# Notebook: the heavier step that arrives later

Model of twelve polar molecules in a row, all dipoles aligned. With semilocal-type levels, a little charge $q$ leaks from one end to the other. The leak is an artefact of a molecular gap that is too small, but I still have to converge it. Each step keeps a share $1-w$ of the old charge and takes a share $w$ of the newly computed one. I started three runs 1% too high.

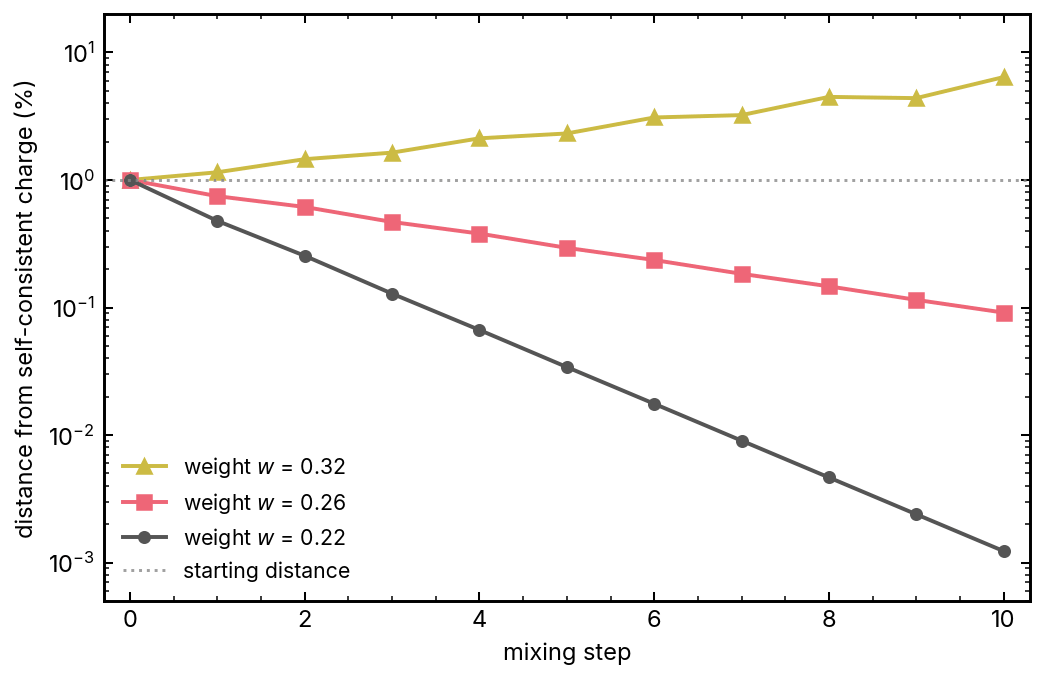

Compare grey with salmon: the run that takes more of the new charge closes in more slowly. Perhaps each step jumps past the answer and lands on the other side. The plot shows only the size of the error, so a change of sign would be hidden.

## Testing the jump

Suppose an input error $e$ makes the newly computed charge wrong by $-\chi e$. After mixing, the error is

$$e_{\text{new}}=[1-w(1+\chi)]\,e .$$

The tenth root of each final distance gives the average size of the bracket: about 0.51 for grey and 0.79 for salmon. Both runs should give the same $1+\chi$.

- **No change of sign:** $0.49/0.22=2.2$ and $0.21/0.26=0.8$. They disagree.
- **Sign flips each step:** $1.51/0.22=6.9$ and $1.79/0.26=6.9$. They agree.

So the runs do hop from side to side, and $\chi\approx5.9$. For yellow this predicts a bracket of $1-0.32\times6.9=-1.21$, and $1.21^{10}\approx6.7$. I check that against the last triangle, and it holds well enough to trust $\chi$ between the runs too.

The yellow line even shows the hopping: look at steps 8 and 9. The filling responds more strongly to a shortfall than to an equal excess, so the two sides aren't mirror images once the error is a few per cent.

Now the weight I never ran: the one whose line would follow the dotted one. There the bracket is $-1$, so

$$w=\frac{2}{6.9}\approx0.29 .$$

Anything above that drives a small error outwards.

## Why is the response so strong?

The converged charge is 0.0315 electrons, so a 1% excess is only 0.000315 electrons. But the gap between the two end levels opens by 9.48 eV per transferred electron:

$$0.000315\times9.48\approx0.0030\ \text{eV}.$$

The occupations are smeared with $k_BT=0.025$ eV. The Fermi level sits midway between the two levels, so the small filling of the upper one goes roughly as $e^{-\text{gap}/2k_BT}$. It therefore drops by about $0.0030/0.050=6\%$.

One per cent too much in, six per cent too little out: that is the $\chi$ I got from the slopes, this time without using them. The charge is tiny, but the levels it moves are being compared with a thermal energy that is tiny too.